# Sudden factorisation and ECS scaling of rotational rates

**1. At the start: what collides, and what is counted.**

The molecule is a rigid linear rotor without electronic or vibrational angular momentum. Its axis is the unit vector $\mathbf n$. Its states $|jm\rangle$ have the wave functions $Y_{jm}(\mathbf n)$ in the Condon–Shortley convention, and its levels are $E_j=Bj(j+1)$, with $B$ an energy. The collision partner has no internal structure. With separation $\mathbf R$, relative momentum $\mathbf p$, reduced mass $\mu$ and rotor angular momentum $\mathbf J$,

$$H=\frac{\mathbf p^2}{2\mu}+\frac{B\,\mathbf J^2}{\hbar^2}+V(R,\gamma), \tag{1}$$

where $\gamma$ is the angle between $\mathbf R$ and $\mathbf n$. The potential is real and falls off fast enough for total cross sections to be finite.

Collisions are binary and independent, and the relative speed $v$ has a Maxwell distribution at temperature $T$. The cross section $\sigma_{j\to j'}$ is averaged over the initial $m$ and summed over the final $m'$. The rate coefficient, or rate for short, is $k(j\to j')=\langle v\sigma_{j\to j'}\rangle$. Substituting the collision energy $\varepsilon=\mu v^2/2$ in the Maxwell average gives

$$k(j\to j')=\frac{\bar v}{(k_BT)^2}\int_0^\infty \varepsilon\,\sigma_{j\to j'}(\varepsilon)\,e^{-\varepsilon/k_BT}\,d\varepsilon,\qquad \bar v=\sqrt{\frac{8k_BT}{\pi\mu}}. \tag{2}$$

The rates $k(L\to0)$ from a level $L$ into the ground level are called base rates.

**2. At the 3j symbol: which terms exist.**

Write

$$W(j,j',L)=\begin{pmatrix}j&j'&L\\0&0&0\end{pmatrix}^2 .$$

This quantity is symmetric in its three arguments. It vanishes unless $|j-j'|\le L\le j+j'$ and $j+j'+L=2g$ is even. When both conditions are met, the closed form of the 3j symbol gives

$$W(j,j',L)=\frac{c_{g-j}\,c_{g-j'}\,c_{g-L}}{(2g+1)\,c_g},\qquad c_n=\binom{2n}{n}. \tag{3}$$

A sum over $L$ weighted with $W$ therefore runs from $|j-j'|$ to $j+j'$ in steps of two. For $j'=0$ a single term is left, with $g=j=L$, so that

$$W(j,0,L)=\frac{\delta_{jL}}{2j+1}. \tag{4}$$

**3. At "the collision is sudden": what is removed from the Hamiltonian.**

The sudden premise replaces the rotational term of (1) by a constant, which may be set to zero. This removes both the turning of the axis during the collision and the exchange of energy between rotation and translation. It describes the limit in which the level gaps are small compared with $\varepsilon$ and with $\hbar$ divided by the duration of the collision. Quantities in this limit carry the superscript S.

The remaining Hamiltonian commutes with $\mathbf n$, so the orientation is a parameter. For each fixed $\mathbf n$ there is a problem of potential scattering, whose solution at large $R$ is

$$\psi(\mathbf R;\mathbf n)\to e^{i\boldsymbol\kappa\cdot\mathbf R}+f(\hat{\mathbf R};\mathbf n)\,\frac{e^{i\kappa R}}{R},\qquad \hbar\kappa=\mu v .$$

No operator left in $H$ differentiates with respect to $\mathbf n$. Hence $\psi\,Y_{jm}(\mathbf n)$ is a solution too, and its incident part has the rotor in $|jm\rangle$. Projecting its outgoing part on $Y_{j'm'}$ gives the transition amplitude $\langle j'm'|f|jm\rangle$. The outgoing speed equals the incoming one, so no ratio of speeds enters the cross section:

$$\sigma^S_{j\to j'}=\frac1{2j+1}\sum_{m,m'}\int d\hat{\mathbf R}\;\big|\langle j'm'|f|jm\rangle\big|^2 . \tag{5}$$

No expansion in $V$ has been made. The infinite-order sudden (IOS) approximation freezes $\gamma$ as well, and takes for $f$ the amplitude of the central potential $V(R,\gamma)$, with $\gamma$ as the polar angle of $\mathbf n$. The next step needs $f$ to be a function of $\mathbf n$ that does not depend on the rotor state, and this is true with or without the second freezing.

**4. At "summing over projections": why different $L$ do not interfere.**

Expand the amplitude in the orientation,

$$f(\hat{\mathbf R};\mathbf n)=\sum_{L,M}f_{LM}(\hat{\mathbf R})\,Y_{LM}(\mathbf n).$$

The coefficients $f_{LM}$ hold all the dynamics. The rotor states enter through the Gaunt integral,

$$\langle j'm'|Y_{LM}|jm\rangle=(-1)^{m'}\sqrt{\frac{(2j+1)(2j'+1)(2L+1)}{4\pi}}\begin{pmatrix}j'&L&j\\0&0&0\end{pmatrix}\begin{pmatrix}j'&L&j\\-m'&M&m\end{pmatrix}.$$

The squared modulus in (5) is a double sum over $(L,M)$ and $(L',M')$, in which the phase $(-1)^{m'}$ occurs twice and drops out. For $L$ within the triangle condition, the 3j symbols obey the orthogonality relation

$$\sum_{m,m'}\begin{pmatrix}j'&L&j\\-m'&M&m\end{pmatrix}\begin{pmatrix}j'&L'&j\\-m'&M'&m\end{pmatrix}=\frac{\delta_{LL'}\,\delta_{MM'}}{2L+1}.$$

The cross terms thus vanish because all $m$ have equal weight and all $m'$ are counted. No assumption of random phases is needed. The denominator $2L+1$ cancels the same factor from the Gaunt integral, which leaves

$$\sum_{m,m'}\big|\langle j'm'|f|jm\rangle\big|^2=(2j+1)(2j'+1)\sum_L W(j,j',L)\,\frac1{4\pi}\sum_M|f_{LM}|^2 .$$

The average over $m$ in (5) removes the factor $2j+1$:

$$\sigma^S_{j\to j'}=(2j'+1)\sum_L W(j,j',L)\,s_L,\qquad s_L=\frac1{4\pi}\sum_M\int d\hat{\mathbf R}\,|f_{LM}|^2 . \tag{6}$$

The $s_L$ are non-negative and independent of $j$ and $j'$. The average (2) is linear and has the same weight for every initial level. With $q_L=\langle v s_L\rangle$ it therefore gives

$$k^S(j\to j')=(2j'+1)\sum_L W(j,j',L)\,q_L . \tag{7}$$

**5. At the factor $2L+1$: it records the direction of the base rate.**

Put $j=0$ in (7), and then $j'=0$, and use (4) each time:

$$k^S(0\to L)=q_L,\qquad k^S(L\to0)=\frac{q_L}{2L+1}. \tag{8}$$

The unknown $q_L$ are thus rates themselves. Eliminating them with the second relation gives the **IOS factorisation**,

$$\boxed{\,k^S(j\to j')=(2j'+1)\sum_L(2L+1)\begin{pmatrix}j&j'&L\\0&0&0\end{pmatrix}^2k^S(L\to0)\,} \tag{9}$$

The index $L$ has two meanings here. In (6) it is the rank of the angular momentum transferred to the rotor. In (9) it also labels a level, because a rotor that ends in $j'=0$ must have transferred all its angular momentum.

If $V$ is unchanged under $\mathbf n\to-\mathbf n$, so is $f$. The odd $q_L$ then vanish, and $j$ changes by even numbers. From here on the potential is taken to lack this symmetry, so that steps of one unit occur.

**6. At the total rate: a sum rule.**

The product of two Legendre polynomials has the expansion

$$P_j(x)P_L(x)=\sum_{j'}(2j'+1)\,W(j,j',L)\,P_{j'}(x).$$

At $x=1$ every polynomial equals one, so $\sum_{j'}(2j'+1)W(j,j',L)=1$. Summing (7) over all $j'$ then gives $\sum_Lq_L$, whatever the value of $j$. Subtracting the elastic term $j'=j$ gives the total inelastic rate out of the level:

$$K_j^S=\sum_{j'\ne j}k^S(j\to j')=\sum_{L\ge1}q_L\,\big[1-(2j+1)\,W(j,j,L)\big]. \tag{10}$$

The term $L=0$ has dropped out by (4). For odd $L$ the bracket equals one, since $2j+L$ is odd. For even $L$ it lies between zero and one, since $(2j+1)W(j,j,L)$ is one term of a non-negative series that sums to one. Hence

$$\sum_{L\ \mathrm{odd}}q_L\;\le\;K_j^S\;\le\;\sum_{L\ge1}q_L . \tag{11}$$

Both bounds are independent of $j$, although the gaps between neighbouring levels grow in proportion to $j$.

**7. At detailed balance: why (9) cannot be kept in both directions.**

The symmetry of $W$ in (9) implies $(2j+1)k^S(j\to j')=(2j'+1)k^S(j'\to j)$. Populations proportional to $2j+1$ are then stationary, which is the equilibrium of degenerate levels.

The relation for split levels follows from the full Hamiltonian (1). Its invariance under time reversal gives microscopic reversibility at equal total energy $E$:

$$(2j+1)\,\varepsilon\,\sigma_{j\to j'}(\varepsilon)=(2j'+1)\,\varepsilon'\,\sigma_{j'\to j}(\varepsilon'),\qquad E=\varepsilon+E_j=\varepsilon'+E_{j'} .$$

Multiply (2) by $(2j+1)e^{-E_j/k_BT}$ and change the variable to $E$. The cross section vanishes unless both levels are accessible, so

$$(2j+1)\,e^{-E_j/k_BT}\,k(j\to j')=\frac{\bar v}{(k_BT)^2}\int_{\max(E_j,E_{j'})}^\infty(2j+1)\,\varepsilon\,\sigma_{j\to j'}(\varepsilon)\,e^{-E/k_BT}\,dE .$$

Neither the lower limit nor the integrand changes when $j$ and $j'$ are exchanged. This proves **detailed balance**:

$$(2j+1)\,e^{-E_j/k_BT}\,k(j\to j')=(2j'+1)\,e^{-E_{j'}/k_BT}\,k(j'\to j). \tag{12}$$

For $E_j\ne E_{j'}$ and non-zero rates, (12) contradicts the sudden symmetry, so (9) can be kept in at most one direction. A downward transition is open at every collision energy, like every transition in the sudden limit, whereas an upward one has a threshold. We adopt the premise that the downward rates are scaled and the upward rates are obtained from (12).

This choice also decides between the forms (7) and (9). By (12), $k(0\to L)=(2L+1)e^{-E_L/k_BT}k(L\to0)$. Inserting these upward rates for $q_L$ in (7) and setting $j'=0$ would return $e^{-E_j/k_BT}k(j\to0)$ in place of $k(j\to0)$. The form (9), fed with downward base rates, returns $k(j\to0)$ itself.

**8. At the number 24: it comes from the definition of the collision time.**

To find the effect of rotation during the collision, consider a solvable case. The partner follows a prescribed classical path, and the coupling is treated in first order. The coupling has the form $U(\mathbf n)\,\phi(t)$, where the pulse $\phi$ is non-negative and even, with unit area and a finite fourth moment. Time-dependent perturbation theory gives the amplitude

$$a_{jm\to j'm'}=-\frac i\hbar\,\langle j'm'|U|jm\rangle\,\tilde\phi(\omega),\qquad \tilde\phi(\omega)=\int_{-\infty}^\infty\phi(t)\,e^{-i\omega t}\,dt ,$$

with $\omega=(E_j-E_{j'})/\hbar$. The sudden limit is $\omega\to0$, where $\tilde\phi=1$. Each transition probability is therefore its sudden value multiplied by the adiabaticity factor

$$\Omega(\omega)=|\tilde\phi(\omega)|^2 .$$

Since the pulse is even, $\tilde\phi=1-\tfrac12\omega^2\langle t^2\rangle+O(\omega^4)$, where $\langle t^2\rangle=\int t^2\phi\,dt$. A rectangular pulse of length $\tau$ has $\langle t^2\rangle=\tau^2/12$. Define the duration of any pulse by this same relation. Then, for every shape,

$$\tilde\phi(\omega)=1-\frac{(\omega\tau)^2}{24}+O(\omega^4). \tag{13}$$

Beyond this order a shape must be assumed. The rectangle gives $\sin(\omega\tau/2)/(\omega\tau/2)$, which has zeros, and the next comment requires division by $\Omega$. We take the two-sided exponential $\phi(t)=e^{-|t|/t_0}/2t_0$, for which

$$\tilde\phi(\omega)=\frac1{t_0}\int_0^\infty e^{-t/t_0}\cos\omega t\,dt=\frac1{1+\omega^2t_0^2},\qquad \langle t^2\rangle=2t_0^2 .$$

The definition of $\tau$ requires $t_0^2=\tau^2/24$, and so

$$\Omega(\omega)=\left[1+\frac{(\omega\tau)^2}{24}\right]^{-2}. \tag{14}$$

The outer square is the step from amplitude to probability. The factor is positive and decreases steadily with $|\omega|$.

As a further premise, all collisions are given the same duration,

$$\tau=\frac{l_c}{\bar v}, \tag{15}$$

where the length $l_c$ is a parameter of the model. The factor $\Omega$ is then common to all paths and speeds and can be taken outside the averages over them.

**9. At the ratio of two factors: the base rates already contain one.**

The first-order calculation assigns to each transition its own frequency $(E_j-E_{j'})/\hbar$. The energy-corrected sudden (ECS) model rests on a closure premise instead. The form (14) is taken to hold at any coupling strength, and all downward transitions out of $j$ are assigned the frequency of the smallest gap below that level:

$$\omega_j=\frac{E_j-E_{j-1}}{\hbar}=\frac{2Bj}{\hbar}.$$

With $\Omega_j=\Omega(\omega_j)$, the premise reads

$$k(j\to j')=\Omega_j\,k^S(j\to j'),\qquad j>j'. \tag{16}$$

For weak coupling and $j'=j-1$ this is the result of comment 8. For larger steps or stronger coupling it is an assumption.

The transition $L\to0$ is itself a downward transition, so (16) applies to it too:

$$k^S(L\to0)=\frac{k(L\to0)}{\Omega_L}.$$

Insert this in (9), and the result in (16). Since $L\ge j-j'\ge1$, the elastic term $L=0$ does not occur. Each term acquires the ratio $\Omega_j/\Omega_L$, which (14) turns into the **ECS scaling law** for $j>j'$:

$$\boxed{\,k(j\to j')=(2j'+1)\sum_L(2L+1)\begin{pmatrix}j&j'&L\\0&0&0\end{pmatrix}^2\left[\frac{24+(\omega_L\tau)^2}{24+(\omega_j\tau)^2}\right]^2k(L\to0)\,} \tag{17}$$

Division by $\Omega_L$ removes the correction contained in the base rate, and multiplication by $\Omega_j$ applies that of the initial level. The upward rates follow from (12):

$$\boxed{\,k(j'\to j)=\frac{2j+1}{2j'+1}\,e^{-(E_j-E_{j'})/k_BT}\,k(j\to j'),\qquad j>j'\,} \tag{18}$$

The frequency in the denominator of (17) thus belongs to the upper level of the pair, for both directions of the transition.

**10. At the finished formula: what follows from it.**

- For $j'=0$ the single term has $L=j$ and a bracket equal to one, so (17) returns the base rate.
- For $\tau\to0$ every bracket tends to one, and the downward rates take the form (9). The Boltzmann factor in (18) remains.
- The bracket is below one for $L<j$ and above one for $L>j$. The ratio of (17) to (9), evaluated with the same base rates, is a mean of the squared brackets with non-negative weights.
- By (18), the fluxes between any two levels cancel for populations proportional to $(2j+1)e^{-E_j/k_BT}$, so the Boltzmann distribution is stationary.

Equation (9) holds under the premises of comment 1 and the sudden premise. Equation (12) needs those of comment 1 alone. Equation (17) requires, in addition to the factorised sudden rates, the choice of the downward direction, the pulse shape behind (14), the single duration (15) and the closure (16).

**11. With numbers: a model of OCS in H₂.**

Model OCS as a rigid linear rotor of mass 60 amu and H₂ as a structureless partner of mass 2 amu, at $T=$ 300 K. Assume $B/hc=$ 0.2 cm⁻¹ and $l_c=$ 3 Å. Assume also the base rates

$$k(L\to0)=\frac{k_0}{L(L+1)}\quad(1\le L\le6),\qquad k(L\to0)=0\quad(L>6),$$

with an assumed $k_0=$ 1.0 × 10⁻¹⁰ cm³/s. All the results below belong to this model.

The reduced mass is 1.94 amu and the mean relative speed is 1.81 km/s, so (15) gives $\tau=$ 0.166 ps. The two dimensionless parameters are $\omega_1\tau=$ 0.0125 and $B/k_BT=$ 9.59 × 10⁻⁴.

For the transition $20\to18$, the ranks with non-zero base rates are $L=2$, 4 and 6. Equations (3) and (17) give these terms:

| $L$ | $W(20,18,L)$ | $k(L\to0)/k_0$ | $\Omega_{20}/\Omega_L$ | term of (17) divided by $k_0$ |
|---|---|---|---|---|
| 2 | 0.00963 | 1/6 | 0.9949 | 0.2955 |
| 4 | 0.00403 | 1/20 | 0.9950 | 0.0668 |
| 6 | 0.00267 | 1/42 | 0.9953 | 0.0304 |

Their sum gives $k(20\to18)=$ 3.927 × 10⁻¹¹ cm³/s. Equation (9) with the same base rates gives 3.947 × 10⁻¹¹ cm³/s, so the adiabaticity factors lower this rate by less than one per cent.

The gap is $E_{20}-E_{18}=78B$, and its Boltzmann factor is 0.9279. With the degeneracy ratio $41/37$, equation (18) gives $k(18\to20)=$ 4.038 × 10⁻¹¹ cm³/s. The upward rate exceeds the downward one because the degeneracy ratio outweighs the Boltzmann factor.

Summing over all final levels $j'\ne j$ gives the total inelastic rate $K_j$. The next table lists $K_j/k_0$ for three treatments with the same base rates: (9) in both directions, (17) and (18) with $\tau=0$, and (17) and (18) in full.

| $j$ | $\omega_j\tau$ | $\Omega_j$ | sudden | $\tau=0$ with detailed balance | ECS |
|---|---|---|---|---|---|
| 10 | 0.125 | 0.9987 | 3.737 | 3.636 | 3.631 |
| 20 | 0.250 | 0.9948 | 3.740 | 3.572 | 3.552 |
| 40 | 0.499 | 0.9796 | 3.741 | 3.448 | 3.375 |
| 60 | 0.749 | 0.9549 | 3.741 | 3.336 | 3.182 |

The sudden values agree with the sum rule (10) and lie between the bounds (11), which here are 2.450 and 4.043 in units of $k_0$. They vary by less than one per cent over the four levels, whereas the ECS values fall from each row to the next. The Boltzmann factor departs from one in first order in the gap, and $\Omega$ does so in second order. In every row, detailed balance lowers the total rate by more than the adiabaticity factors do. At $j=60$ it removes 10.8 per cent of the sudden rate, and the finite duration of the collision removes a further 4.1 per cent of it.

How does each correction to the sudden rate grow as the rotor starts from higher levels? The figure shows $K_j/k_0$ for the three treatments at $T=$ 300 K and $l_c=$ 3 Å, with the same base rates and with smooth curves drawn through the integer values of $j$. The sudden rate stays almost constant and detailed balance lowers it nearly linearly in $j$, while the further drop due to the finite duration, which is the distance between the two lower curves, grows roughly as $j^2$ but remains the smaller effect over the range shown.

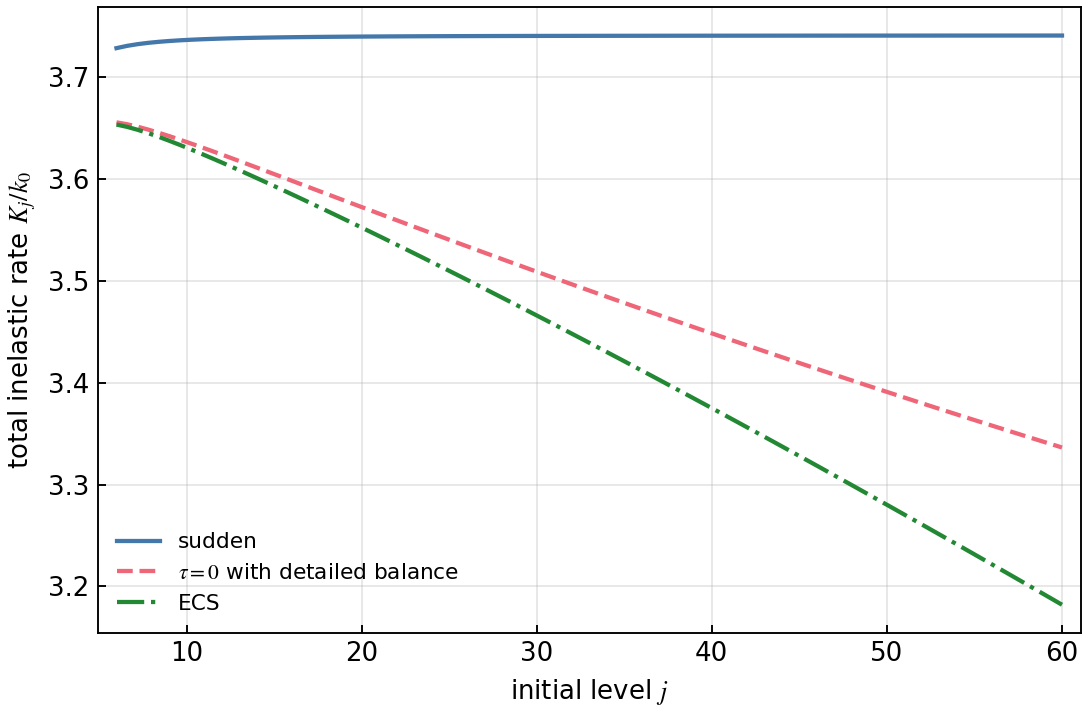

